# Self-limited retained dose under surface recession

## Statement

A surface recedes at constant speed $v>0$ while dopant atoms are implanted at constant flux $F$. Each atom comes to rest at a depth $x$ below the surface of that moment, drawn from a fixed distribution $p(x)$ with finite mean depth $R$. The retained dose rises towards

$$D_\infty=\frac{F R}{v}.$$

If each ion implants one dopant atom and the surface recedes by sputtering alone, then

$$D_\infty=\frac{N R}{Y},$$

where $N$ is the number density of host atoms and $Y$ the number of host atoms removed per ion. The depth that enters is the mean $R$, not the peak depth $X_p$ at which $p(x)$ is greatest.

## Conventions and premises

- **Dose.** $D(t)$ is the number of implanted dopant atoms per unit area still in the solid at time $t$. The solid contains none at $t=0$. The flux $F$ counts atoms that come to rest in the solid, so reflected atoms are excluded.
- **Depth.** $x$ is the number of host atoms per unit area lying above a point, divided by $N$. Implanted atoms therefore add nothing to this depth, even at high concentration. Both $R$ and $v$ refer to this scale.
- **Removal.** A dopant atom keeps its place among the host atoms until the surface reaches it, and then leaves. Diffusion, collisional relocation and preferential removal are excluded.
- **Constancy.** $F$, $v$ and $p(x)$ do not change during the process. In a crystal, this means that accumulating damage is taken to leave $p(x)$ unchanged.

## Model of the setting

A phosphine plasma supplies singly charged ions, each with one phosphorus atom, to crystalline silicon at a constant bias of 2000 V. All the phosphorus carried by the ions is implanted, at a given flux $F$ of 2 × 10¹⁴ cm$^{-2}$ s$^{-1}$. Neutral species neither deposit on the surface nor etch it.

The target is a model silicon crystal with an assumed host density $N$ of 5 × 10²² cm$^{-3}$ and an assumed yield $Y$ of 2. Its depth distribution is assumed to be

$$p(x)=\frac{x^2}{2\ell^3}\,e^{-x/\ell},\qquad x\ge 0,$$

with an assumed length $\ell$ of 1.5 nm. This profile is skewed towards large depths. Setting $p'(x)=0$ at positive depth gives $X_p=2\ell$, while integration of $x\,p(x)$ gives $R=3\ell$. Hence $X_p$ is 3 nm and $R$ is 4.50 nm.

Per unit area and time, the ions remove $YF$ host atoms, so $v=YF/N$, which is 0.0800 nm/s.

## Wrong attempt: peak depth used for mean depth

**The argument in this block is wrong, and so is its result.**

> The distribution is greatest at $X_p$, so the implanted atoms may be represented by atoms at that depth.
>
> The surface needs a time $X_p/v$ to reach them. Each implanted atom therefore survives for
>
> $$\tau=\frac{X_p}{v}.$$
>
> Until $t=\tau$ nothing is lost and the dose is $Ft$. After that, gain and loss balance, and the dose stays at
>
> $$D_{\text{wrong}}=F\tau=\frac{F X_p}{v}=\frac{N X_p}{Y}.$$
>
> For the model target this is 7.50 × 10¹⁵ cm$^{-2}$.

## Symptom

A partial count of the retained atoms already exceeds this supposed maximum.

Divide the last $4\ell/v$ of a process at least that long into four intervals of length $\ell/v$, numbered $j=1,2,3,4$ backwards from the present. Since an atom of interval $j$ arrived, the surface has advanced by at most $j\ell$. Every atom of that interval that stopped deeper than $j\ell$ is therefore still present.

The fraction of atoms stopping deeper than $z$ is

$$S(z)=\int_z^\infty p(x)\,dx
=e^{-z/\ell}\left(1+\frac{z}{\ell}+\frac{z^2}{2\ell^2}\right).$$

For $z=\ell,2\ell,3\ell,4\ell$ it equals 0.920, 0.677, 0.423 and 0.238. Each interval supplied $F\ell/v$ atoms per unit area, so

$$D\ge\frac{F\ell}{v}\left[S(\ell)+S(2\ell)+S(3\ell)+S(4\ell)\right].$$

The right-hand side is 8.47 × 10¹⁵ cm$^{-2}$, which is larger than $D_{\text{wrong}}$. A lower bound cannot exceed a true maximum, so the attempt has failed.

The balance of fluxes at the surface does not reveal the error. The attempt implies a uniform concentration $F/v$ between the surface and $X_p$. A surface moving at speed $v$ removes $v(F/v)=F$ atoms per unit area and time from it, equal to the supply. This balance fixes the concentration at the surface but leaves the dose below it undetermined.

## Faulty line

The faulty line is

$$\tau=\frac{X_p}{v}.$$

An atom that stops at depth $x$ survives for $x/v$. The lifetime needed for the dose is the average over all atoms,

$$\langle\tau\rangle=\int_0^\infty\frac{x}{v}\,p(x)\,dx=\frac{R}{v}.$$

The attempt replaces this average by the lifetime at the most probable depth. The lifetime is proportional to $x$, so atoms in the deep tail contribute in proportion to their depth. The position of the maximum of $p(x)$ does not contain that contribution.

## Mended derivation

**Step 1: count by age.** Atoms with ages between $\theta$ and $\theta+d\theta$ arrived with areal density $F\,d\theta$. The surface has since advanced by $v\theta$, so the fraction $S(v\theta)$ remains. With $z=v\theta$ and the total recession $h=vt$,

$$D(t)=F\int_0^t S(v\theta)\,d\theta=\frac{F}{v}\int_0^h S(z)\,dz.$$

**Step 2: exchange the integrations.** The integrand is non-negative, so the order may be exchanged:

$$\int_0^h\!dz\int_z^\infty p(x)\,dx
=\int_0^\infty p(x)\left[\int_0^{\min(x,h)}dz\right]dx
=\int_0^\infty\min(x,h)\,p(x)\,dx.$$

**Step 3: let the process continue.** As $h$ grows, $\min(x,h)$ rises to $x$ at every depth. By the monotone convergence theorem, the last integral tends to $R$. Therefore

$$D_\infty=\frac{F}{v}\int_0^\infty x\,p(x)\,dx=\frac{FR}{v}.$$

The derivation used no particular shape of $p(x)$.

**Step 4: insert sputtering.** With one implanted dopant per ion, the ion flux is also $F$. Substituting $v=YF/N$ gives

$$D_\infty=\frac{FR}{YF/N}=\frac{NR}{Y}.$$

The flux cancels from the saturation dose. At fixed $Y$ and $p(x)$, it sets the time taken to approach that dose.

**Check by the concentration profile.** Atoms now at depth $z$ with age $\theta$ stopped originally at $z+v\theta$. After a long process their concentration is

$$c(z)=F\int_0^\infty p(z+v\theta)\,d\theta=\frac{F}{v}S(z).$$

Its integral over depth is again $FR/v$. At the surface $S(0)=1$, so $c(0)=F/v=N/Y$. The model therefore has 0.500 phosphorus atoms per silicon atom there. The wrong attempt has the same surface concentration but replaces the gradual decrease $S(z)$ by a step at $X_p$.

## Size of the error in the setting

The mended saturation dose is **1.12 × 10¹⁶ cm$^{-2}$**, against 7.50 × 10¹⁵ cm$^{-2}$ from the wrong attempt. The shortfall is 3.75 × 10¹⁵ cm$^{-2}$. In relative terms,

$$\frac{D_{\text{wrong}}-D_\infty}{D_\infty}=\frac{X_p}{R}-1=\frac{2\ell}{3\ell}-1=-\frac13.$$

The slip loses one third of the saturation dose. This fraction depends on the assumed shape of the profile, but not on $\ell$, $N$, $Y$ or $F$. For a profile symmetric about its peak, $X_p=R$ and the error vanishes. If the mean lies above the peak depth in the solid, so that $R<X_p$, its sign reverses.

The approach to saturation follows from Step 1:

$$D(t)=\frac{F\ell}{v}\left[3-e^{-u}\left(3+2u+\frac{u^2}{2}\right)\right],
\qquad u=\frac{vt}{\ell}.$$

The table compares the two calculations at one, two and four times $X_p/v$. Doses are in cm$^{-2}$.

| Time (s) | Implanted dose $Ft$ | Retained, wrong attempt | Retained, mended |
|---:|---:|---:|---:|
| 37.5 | 7.50 × 10¹⁵ | 7.50 × 10¹⁵ | 6.68 × 10¹⁵ |
| 75 | 1.50 × 10¹⁶ | 7.50 × 10¹⁵ | 9.95 × 10¹⁵ |
| 150 | 3.00 × 10¹⁶ | 7.50 × 10¹⁵ | 1.12 × 10¹⁶ |

In the first row the wrong attempt gives too much, because it ignores the loss of atoms that stopped at shallow depth. In the other two rows it gives too little, because it removes the deep atoms too early. The mended dose passes the supposed maximum at 44.0 s.

The mended dose is still rising when the wrong attempt levels off abruptly, and it bends over gradually towards $D_\infty$. Both retained doses are plotted against time for the model target, with $F$ fixed at 2 × 10¹⁴ cm$^{-2}$ s$^{-1}$, $N$ at 5 × 10²² cm$^{-3}$, $Y$ at 2 and $\ell$ at 1.5 nm.

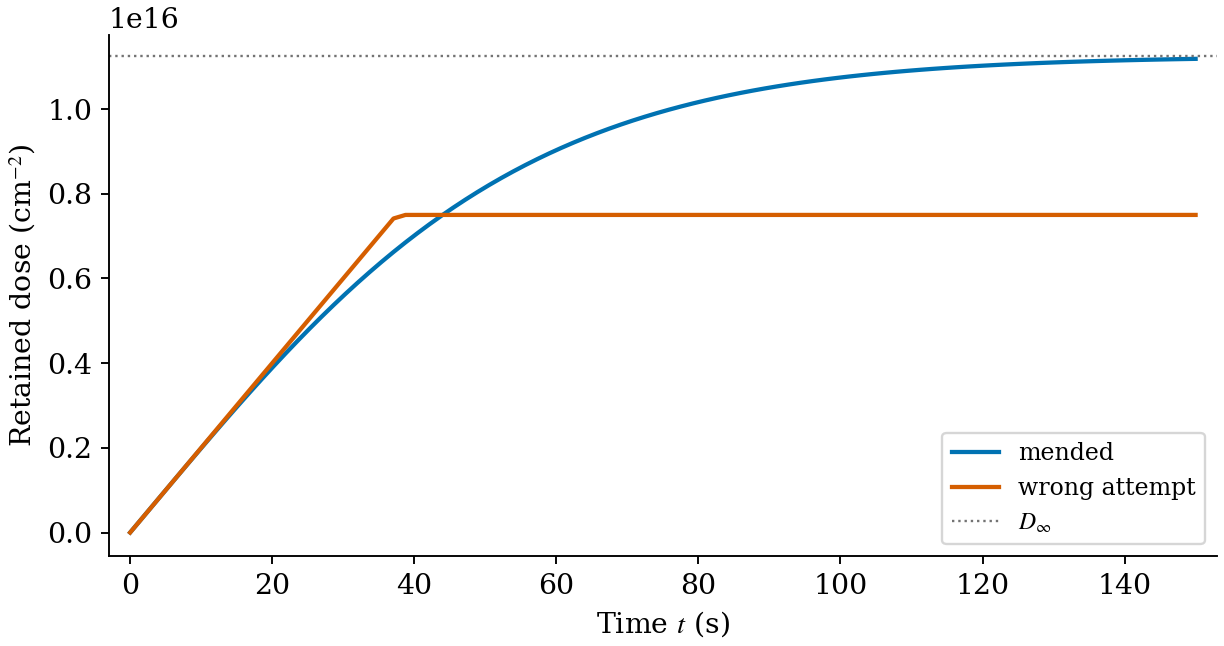

**Consequence for dose control.** Let the required retained dose be 9 × 10¹⁵ cm$^{-2}$. This lies above $D_{\text{wrong}}$ and below $D_\infty$. The wrong attempt declares it unreachable, whereas the mended equation reaches it after 59.6 s.

The sensitivity of this dose to process time is

$$\frac{d\ln D}{d\ln t}=\frac{h\,S(h)}{\int_0^h S(z)\,dz}.$$

At the required dose it equals 0.509. To first order, a small relative change in process time is multiplied by this factor to give the relative change in retained dose.

**Consequence for an inferred yield.** Suppose $Y$ is to be found from the model's saturation dose. The correct relation $Y=NR/D_\infty$ returns 2. Using $X_p$ instead returns 1.33, so the same slip also makes the inferred yield one third too small.